# Two widths separate two kinds of weak screening

Place a Gaussian charge of standard deviation $\sigma$ in model bulk silicon with linear, isotropic screening. Its Fourier amplitude at wavevector $k$ is proportional to $e^{-k^2\sigma^2/2}$, so its self-energy is

$$E\propto\int_0^\infty \frac{e^{-k^2\sigma^2}}{\varepsilon(k)}\,dk .$$

A constant permittivity $\varepsilon$ leaves the integral, which makes the green ratio flat. In both $\varepsilon(k)$ models, short waves are screened less. A narrow charge contains more of them, so the blue and orange curves rise to the left.

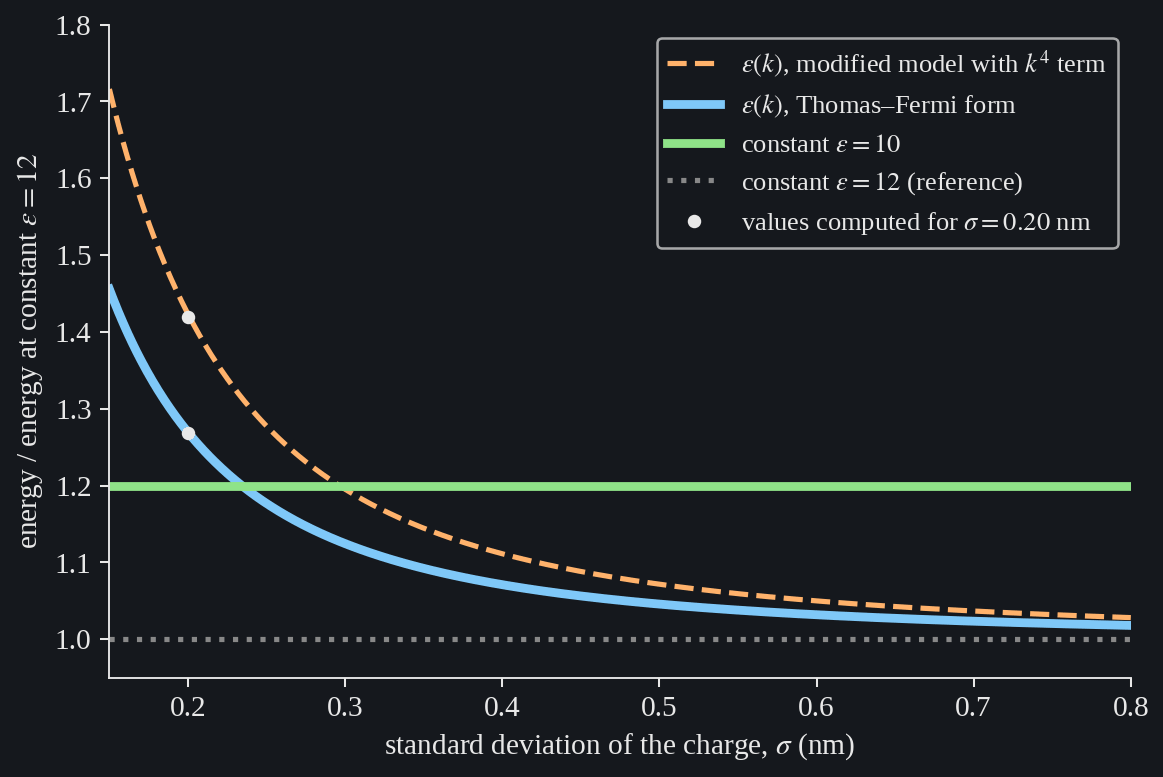

For a wide charge only small $k$ counts. There $12/\varepsilon(k)\approx1+ck^2$, with $c$ set by the model, and the Gaussian weight gives $\langle k^2\rangle=1/(2\sigma^2)$. The excess over the dotted line therefore falls as $1/\sigma^2$.

## The deciding calculation

Find where blue crosses green. At that width, a uniformly lower permittivity and wavevector-dependent screening give the same energy. Now double $\sigma$ and read both curves again: one excess is unchanged, the other is down to about a quarter. Starting from the orange crossing gives the same contrast.

So compute the self-energy with a microscopic linear-response method at both widths, with periodic-image effects removed, and divide each by the constant-12 value. An unchanged excess indicates a lower uniform permittivity; a fourfold drop indicates $\varepsilon(k)$.